# How the depth of cut of a diamond wire grit responds to the sawing conditions

## The question

A diamond wire slices a germanium ingot at a low feed $v$ of 5 µm/s and a wire speed $V$ of 10 m/s. The cut length $L$, which is the length of wire inside the ingot, is 100 mm.

The wire is a model with assumed parameters. The kerf width $k$ is 100 µm. The density $C$ of active grits, those that cut, is 50 per mm² of contact area. The grits are cones with a half-angle $\psi$ of 60°, measured from the cone axis. The active contact width $w$ is measured around the wire, along the front of the cut. This front is assumed to be a semicircle of diameter $k$, so $w=\pi k/2$, or 157 µm.

How deep does a grit cut, and how does that depth respond to each of these separate changes?

1. The feed is halved.
2. The wire speed is raised by one half.
3. The active grit density is halved.
4. The grits are blunter, with an assumed half-angle of 70°.
5. The cut length is doubled.
6. A thinner wire cuts an assumed kerf of 80 µm, still with a semicircular front.
7. The feed is halved, but the grits stand at unequal heights, so that the active density can respond.

## The volume balance

The derivation rests on four premises.

- The cut is steady. The wire is straight and advances into the ingot at the feed $v$.
- Since $v\ll V$, the sliding speed of a grit is taken to be $V$.
- The active grits are identical and cut to the same depth $h$, measured from the locally flat surface that each one meets. Their density $C$ is independent of $h$. Change 7 relaxes the equal depth and the fixed density.
- Each grit removes the material in its own groove. Nothing is pushed aside, and nothing breaks away beyond the groove.

A groove is a triangle of depth $h$ and top width $2h\tan\psi$, so its cross-section is

$$A=h^2\tan\psi .$$

The contact area $wL$ holds $N=CwL$ active grits, and each removes a volume $AV$ per unit time. The feed demands that a slot of width $k$ and length $L$ deepen at the rate $v$. Equating the two removal rates gives

$$vkL=CwL\,V h^2\tan\psi . \tag{1}$$

The cut length cancels, leaving

$$h=\sqrt{\frac{vk}{C\,w\,V\tan\psi}} . \tag{2}$$

Under these premises no property of germanium enters the depth. In the base state of the model, 785 grits share a removal rate of 0.0500 mm³/s, and each cuts to a depth $h_0$ of 60.6 nm.

To follow the load on a grit as well, add the premise that a constant pressure $p$ acts on the leading half of the cone. That half projects onto the cut surface as a half-disc of radius $h\tan\psi$. The normal load is therefore

$$P=\frac{\pi}{2}\,p\,h^2\tan^2\psi=\frac{\pi p}{2}\,\frac{vk\tan\psi}{CwV} . \tag{3}$$

The pressure cancels from the ratio of $P$ to its base value $P_0$, so it needs no numerical value.

## Predictions by reasoning

Consider one fixed plane across the wire. Grits pass through it at the rate $CwV$, and together they must clear an area $vk$ per unit time. Each grit's share is $A=vk/(CwV)$, and the depth goes as the square root of that share. For small changes, with $\psi$ in radians, equation (2) gives

$$\frac{dh}{h}=\frac12\left(\frac{dv}{v}+\frac{dk}{k}-\frac{dC}{C}-\frac{dw}{w}-\frac{dV}{V}\right)-\frac{d\psi}{\sin 2\psi} . \tag{4}$$

**1. Half the feed.** The same stream of grits clears half the area. The groove becomes both shallower and narrower, so the depth falls by the factor $1/\sqrt2$. The load halves with the groove area.

**2. Faster wire.** Raising the speed to $3/2$ of its base value brings $3/2$ as many grits through the plane. Each takes $2/3$ of its former share, and the depth falls by the factor $\sqrt{2/3}$. Feed and speed enter through $v/V$, so scaling both together leaves the depth unchanged.

**3. Half the active grits.** Each remaining grit takes twice the share. The depth rises by the factor $\sqrt2$, and the load doubles.

**4. Blunter grits.** The share is unchanged, but a wider triangle encloses that area at a smaller depth. Equation (4), with its slope taken at the base angle, predicts a change in $\ln h$ of −0.202. By equation (3) the load rises in proportion to $\tan\psi$, so depth and load move in opposite directions.

**5. Twice the cut length.** The volume to be removed doubles, and so does the number of grits at work. The depth and the load per grit stay the same. In a round ingot cut steadily at constant $v$ and $V$, a short chord and the full diameter therefore give the same depth.

**6. Thinner wire.** A narrower kerf lowers the area to be cleared, but the contact width shrinks in the same proportion. For a semicircular front $k/w=2/\pi$, and equation (2) becomes

$$h=\sqrt{\frac{2v}{\pi CV\tan\psi}} .$$

At fixed $C$ the kerf loss falls while the depth stays the same.

## The calculation for changes 1 to 6

Each row evaluates equations (2) and (3) with the changed inputs. A prime marks a new value.

| Case | Predicted $h/h_0$ | $h$ (nm) | Calculated $h/h_0$ | $N$ | $P/P_0$ |
|---|---|---|---|---|---|
| Base state | 1 | 60.6 | 1 | 785 | 1 |
| 1. Feed halved | $1/\sqrt2$ | 42.9 | 0.707 | 785 | 0.50 |
| 2. Faster wire | $\sqrt{2/3}$ | 49.5 | 0.816 | 785 | 0.67 |
| 3. Density halved | $\sqrt2$ | 85.7 | 1.414 | 393 | 2.00 |
| 4. Blunter grits | $\sqrt{\tan\psi/\tan\psi'}$ | 48.1 | 0.794 | 785 | 1.59 |
| 5. Length doubled | 1 | 60.6 | 1.000 | 1571 | 1.00 |
| 6. Thinner wire | 1 | 60.6 | 1.000 | 628 | 1.00 |

For the blunter grits the calculated change in $\ln h$ is −0.231. Its magnitude exceeds the linear prediction because $1/\sin2\psi$ grows between the two angles.

## Change 7: the active density responds

If the active grits cut to unequal depths, summing their groove areas replaces $h^2$ in equation (1) by its average $\langle h^2\rangle$. Equation (2) then gives the root-mean-square depth $h_{\mathrm{rms}}$. The mean depth $\langle h\rangle$ cannot exceed it, because the variance $\langle h^2\rangle-\langle h\rangle^2$ is non-negative.

**Prediction.** At a lower feed the wire penetrates less, and the lowest active tips lose contact. Fewer grits share the work, so the depth should fall by less than in change 1.

**Calculation.** Assume that the tip heights are spread uniformly over the range reached, with $g$ tips per unit area and unit height. If the highest tips penetrate by $\delta$, the active depths are uniform between 0 and $\delta$. Then

$$C=g\delta,\qquad \langle h\rangle=\frac{\delta}{2},\qquad h_{\mathrm{rms}}=\frac{\delta}{\sqrt3} .$$

The balance becomes

$$vk=wV\tan\psi\int_0^\delta g\,z^2\,dz=\frac{g\,wV\delta^3\tan\psi}{3},$$

where $z$ is the depth of an individual grit. Hence

$$\delta=\left(\frac{3vk}{g\,wV\tan\psi}\right)^{1/3} . \tag{5}$$

The mean depth, the root-mean-square depth and the active density all scale as $v^{1/3}$.

Choose $g$ so that the base state keeps its active density and has $h_{\mathrm{rms}}=h_0$. This requires a penetration $\delta$ of 105 nm, which gives a mean depth of 52.5 nm. Halving the feed lowers the mean depth to 41.7 nm, the root-mean-square depth to 48.1 nm and the active density to 39.7 per mm². The depth falls by 20.6 %, against 29.3 % at fixed density, as predicted.

To halve the depth through the feed alone, the feed must be divided by 4 at fixed active density and by 8 with uniformly spread tip heights. The time to cut through the ingot is inversely proportional to the feed, so it grows by those same factors.

The plot below shows the depth relative to $h_0$ against the new feed $v'$ relative to its base value of 5 µm/s, on logarithmic axes, with $V$, $k$ and $\psi$ held fixed. The depth at fixed $C$ follows a line of slope $1/2$, while the root-mean-square depth for spread tip heights, at fixed $g$, follows a line of slope $1/3$. The lines cross at the base state and reach half the base depth at $v/4$ and $v/8$, respectively.

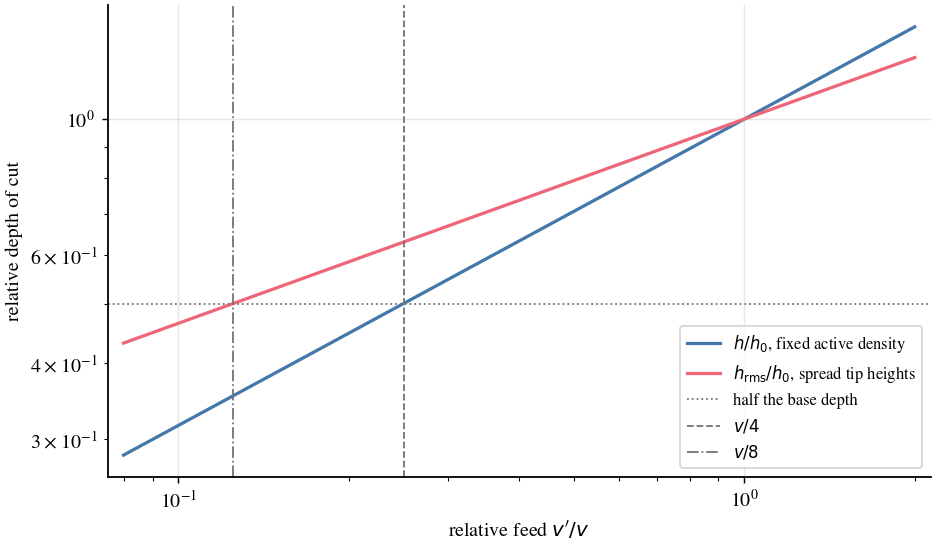

